# Centroid bias from finite time-to-digital converter bins

## Result

A pixel with a silicon single-photon avalanche diode (SPAD) and a time-to-digital converter times the return of a light pulse from a fixed target. The true arrival time is $\tau$. A detection occurs at $T=\tau+J$, where the jitter $J$ is Gaussian with zero mean and standard deviation $s>0$. Bin $k$ covers $kW\le T<(k+1)W$ for integer $k$, and the converter reports the bin centre

$$Q=\left(k+\tfrac12\right)W .$$

The centroid is the arithmetic mean of $N$ reported times. Its bias is $b(\tau)=\mathrm{E}[Q]-\tau$, so a positive bias places the target too far away. The premises are equal bins that cover all arrival times, independent detections that are all recorded, and no background counts. Then

$$b(\tau)=\frac{W}{\pi}\sum_{n=1}^{\infty}\frac{q^{n^2}}{n}\sin\frac{2\pi n\tau}{W},\qquad q=\exp\left(-\frac{2\pi^2s^2}{W^2}\right).$$

The bias is periodic in the target's arrival time with period $W$. Its leading amplitude is

$$A=\frac{W}{\pi}\exp\left(-\frac{2\pi^2s^2}{W^2}\right).$$

All higher harmonics together amount to at most the fraction $q^3/[2(1-q^5)]$ of $A$. For a jitter of half a bin, $s=W/2$, the amplitude is 0.00229 $W$.

Depth follows from $z=c\tau/2$, with $c$ the speed of light in vacuum. A time bias $b$ is therefore a depth bias $cb/2$.

## Question

A pixel has bins of 50 ps and a jitter of 100 ps, quoted as full width at half maximum (FWHM). The target lies a quarter bin past a bin edge, at $\tau=W/4$. One condition at a time is changed, and the others keep their values:

1. The jitter is halved.
2. The bin width is doubled.
3. The target is moved so that $\tau$ grows by half a bin.
4. The converter reports the lower edge of each bin instead of its centre.
5. The number of detections rises from 1000 by a factor of 100.
6. The bins alternate between widths $(1+\delta)W$ and $(1-\delta)W$, with $\delta=$ 0.1, and each is still reported at its own centre.

What are the sign and size of the effect on the centroid bias? For changes 1, 2 and 6 the quantity sought is the amplitude over all target positions. For the others it is the bias at the stated position.

## Prediction by reasoning

**1. Jitter halved: the amplitude grows.** Binning alone gives an error that depends on where in its bin a photon lands. Jitter averages this error over a range of landing points, and a narrower range averages it less. The jitter enters the exponent squared, so halving $s$ divides the exponent by four. The factor $q$ becomes $q^{1/4}$, and the amplitude is multiplied by $q^{-3/4}$.

**2. Bin width doubled: the amplitude grows, by twice the factor of change 1.** The averaging depends on $s$ and $W$ through their ratio. Doubling $W$ halves $s/W$, just as halving $s$ does, so $q$ again becomes $q^{1/4}$. The prefactor $W/\pi$ doubles as well. The amplitude is multiplied by $2q^{-3/4}$.

**3. Target moved by half a bin: the bias changes sign and keeps its size.** Every term of the series is odd in $\tau$ and has period $W$. Hence

$$b(3W/4)=b(-W/4)=-b(W/4).$$

The target that appeared slightly too far now appears too near, relative to its new true position, by the same amount.

**4. Lower edge reported: the bias moves by $-W/2$.** Each reported time drops by half a bin, and so does their mean. The shift is the same for every target position and every jitter. It is a constant offset, which jitter does not average away.

**5. More detections: the bias stays the same.** The expectation of a mean of identically distributed readings does not depend on their number. The standard error of the centroid does, and it falls as $1/\sqrt N$. More detections thus expose the bias without reducing it.

**6. Alternating bins: a component with twice the period appears.** The pattern of bin edges now repeats after $2W$. To a ripple of period $2W$ the same jitter is half as wide in relative terms, so this ripple is weakened by $q^{1/4}$ instead of $q$. Its strength before averaging vanishes at $\delta=0$ and grows with the inequality of the bins. The proof below gives its amplitude as

$$B=\frac{2W}{\pi}\sin\left(\frac{\pi\delta}{2}\right)q^{1/4}.$$

The amplitude rises if $B$ exceeds the former $A$, which the numbers decide.

## Prediction by calculation

### Starting point

For a Gaussian, the standard deviation follows from the FWHM as

$$s=\frac{\mathrm{FWHM}}{2\sqrt{2\ln2}}.$$

This gives $s=$ 42.5 ps and $s/W=$ 0.849. The averaging factor is $q=$ 6.55 × 10⁻⁷, and the amplitude is $A=$ 1.04 × 10⁻⁵ ps. At $\tau=W/4$ the leading sine equals one, so the bias there is positive and equals $A$ within the stated bound on the higher harmonics.

### Small changes

Differentiating $\ln A$ gives the local response

$$\frac{\partial\ln A}{\partial\ln s}=-\frac{4\pi^2s^2}{W^2},\qquad
\frac{\partial\ln A}{\partial\ln W}=1+\frac{4\pi^2s^2}{W^2}.$$

At the starting point these are −28.5 and 29.5. The finite formula shows that a jitter larger by 1 percent lowers the amplitude by 24.9 percent. For factors of two the derivatives do not suffice, because the exponent itself changes by a factor of four. The full expression for $A$ is used below.

### The six changes

| Condition | Quantity | Time (ps) | Depth (mm) |
|---|---|---|---|
| Starting point | amplitude $A$ | 1.04 × 10⁻⁵ | 1.56 × 10⁻⁶ |
| 1. Jitter halved | amplitude | 0.453 | 0.0679 |
| 2. Bin width doubled | amplitude | 0.906 | 0.136 |
| 3. Target moved by $W/2$ | bias | −1.04 × 10⁻⁵ | −1.56 × 10⁻⁶ |
| 4. Lower edge reported | bias | −25.0 | −3.75 |
| 5. More detections | bias | 1.04 × 10⁻⁵ | 1.56 × 10⁻⁶ |
| 6. Alternating bins | amplitude $B$ | 0.142 | 0.0212 |

**Changes 1 and 2.** The amplitude grows by a factor of 4.34 × 10⁴ when the jitter is halved and by 8.69 × 10⁴ when the bin width is doubled. In both cases $q$ rises to 0.0284. The higher harmonics then amount to at most a fraction 1.15 × 10⁻⁵ of the leading amplitude, so the leading term still describes the ripple.

Equal bins of 50 ps have a smaller leading bias amplitude than either bins of twice that width or alternating bins with the same mean width, and the gap widens as the jitter grows. The amplitudes are plotted against the FWHM of the jitter, with $\delta=$ 0.1 for the alternating bins. The curves for doubled and alternating bins keep a constant ratio, because jitter weakens both by the same factor $q^{1/4}$.

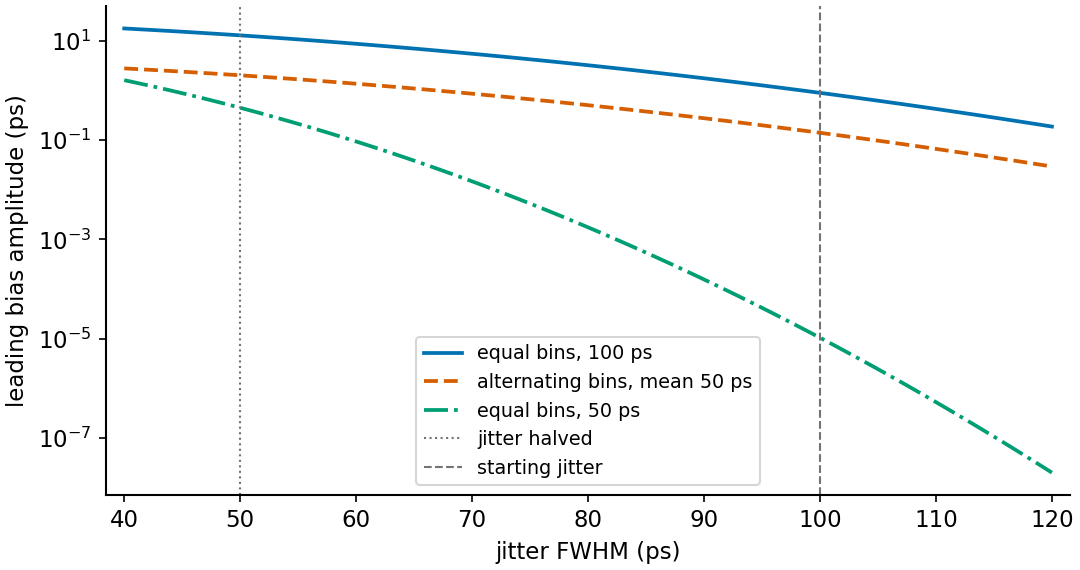

**Change 4.** The offset of half a bin is larger than the original bias by a factor of 2.40 × 10⁶. Since it is the same for all targets, adding $W/2$ to the centroid removes it and restores the mid-bin result.

**Change 5.** The probability of bin $k$ is

$$p_k=\Phi\left(\frac{(k+1)W-\tau}{s}\right)-\Phi\left(\frac{kW-\tau}{s}\right),$$

where $\Phi$ is the cumulative distribution of the standard normal variable. The variance of one reported time is

$$\sigma_Q^2=\sum_k\left(k+\tfrac12\right)^2W^2p_k-\left[\sum_k\left(k+\tfrac12\right)Wp_k\right]^2 .$$

The sums are evaluated from $k=-10$ to $9$; the omitted bins lie more than ten standard deviations from $\tau=W/4$. The result is $\sigma_Q=$ 44.9 ps. The standard error $\sigma_Q/\sqrt N$ falls from 1.42 ps to 0.142 ps, while the bias stays at 1.04 × 10⁻⁵ ps.

The standard error equals the bias when

$$N_*=\frac{\sigma_Q^2}{b^2}.$$

With the original jitter this requires 1.85 × 10¹³ detections. With the jitter halved, $N_*$ drops to 3210. Beyond $N_*$ the bias is the larger of the two errors.

**Change 6.** The amplitude rises by a factor of 1.36 × 10⁴. Comparison with change 2 explains the size: bins of width $2W$ have the amplitude $(2W/\pi)q^{1/4}$, and alternating bins have $\sin(\pi\delta/2)$ times that value. Here this fraction is 0.156. 

## Proof of the result

**The error of one reading.** Let $S_W(t)=Q(t)-t$ be the binning error of a photon detected at $t$. In the bin $0\le t<W$ it is $W/2-t$, and it repeats with period $W$. It is a sawtooth with zero mean. Apart from its values at the bin edges, it is odd, so it has a sine series with coefficients

$$\frac{2}{W}\int_0^W\left(\frac W2-t\right)\sin\frac{2\pi nt}{W}\,dt=\frac{W}{\pi n}.$$

Therefore, away from the bin edges,

$$S_W(t)=\sum_{n=1}^{\infty}\frac{W}{\pi n}\sin\frac{2\pi nt}{W}.$$

**The average over jitter.** Since $\mathrm{E}[J]=0$, the bias is $b(\tau)=\mathrm{E}[S_W(\tau+J)]$. The partial sums of the sawtooth series are uniformly bounded, and a bin edge is hit with probability zero. By dominated convergence the expectation may be taken term by term. The Gaussian density is even, so the part with $\sin(2\pi nJ/W)$ averages to zero, and

$$\mathrm{E}\left[\sin\frac{2\pi n(\tau+J)}{W}\right]=\sin\frac{2\pi n\tau}{W}\;\mathrm{E}\left[\cos\frac{2\pi nJ}{W}\right].$$

The Gaussian integral $\mathrm{E}[\cos(uJ)]=\exp(-u^2s^2/2)$ with $u=2\pi n/W$ gives

$$\mathrm{E}\left[\cos\frac{2\pi nJ}{W}\right]=\exp\left(-\frac{2\pi^2n^2s^2}{W^2}\right)=q^{n^2}.$$

Inserting this into the series yields the stated bias. Its term $n=1$ has the amplitude $A$.

**The bound on the higher harmonics.** For integers $n\ge2$ the product $(n-2)(n-3)$ is not negative, hence $n^2\ge4+5(n-2)$. Because $0<q<1$,

$$\sum_{n=2}^{\infty}\frac{q^{n^2}}{n}\le\frac{q^4}{2}\sum_{n=2}^{\infty}q^{5(n-2)}=\frac{q^4}{2(1-q^5)}.$$

Division by the leading term $q$ gives the stated fraction.

## Proof for alternating bins

Let a wide bin begin at $t=0$ and end at $a=(1+\delta)W$, with $0<\delta<1$. The next bin ends at $2W$, and the pattern repeats. Inside each bin the error $Q-t$ falls with slope $-1$ from half the bin width to minus half the bin width, so its mean is zero. Neighbouring centres are separated by half the sum of the two widths, which is $W$. The error therefore jumps up by $W$ at every edge.

The function

$$e(t)=\tfrac12\left[S_{2W}(t)+S_{2W}(t-a)\right]$$

has the same slope, the same jumps at the same places and the same zero mean. It is therefore the binning error. With $\theta=\pi t/W$, its first harmonic is

$$\frac W\pi\left[\sin\theta+\sin(\theta-\pi-\pi\delta)\right]
=\frac{2W}{\pi}\sin\left(\frac{\pi\delta}{2}\right)\cos\left(\theta-\frac{\pi\delta}{2}\right).$$

Jitter multiplies a harmonic of period $2W$ by $\exp[-2\pi^2s^2/(2W)^2]=q^{1/4}$. This gives the amplitude $B$. The leading bias is most positive at $\tau=\delta W/2$ and most negative one mean bin width later.

Before averaging, harmonic $m$ of $e$ has an amplitude of at most $2W/(\pi m)$. The bound derived above, with $q$ replaced by $q^{1/4}$, limits the sum of all harmonics with $m\ge2$. Relative to $B$ it is at most

$$\frac{q^{3/4}}{2\left(1-q^{5/4}\right)\sin(\pi\delta/2)},$$

which is 7.36 × 10⁻⁵ for the pixel considered here.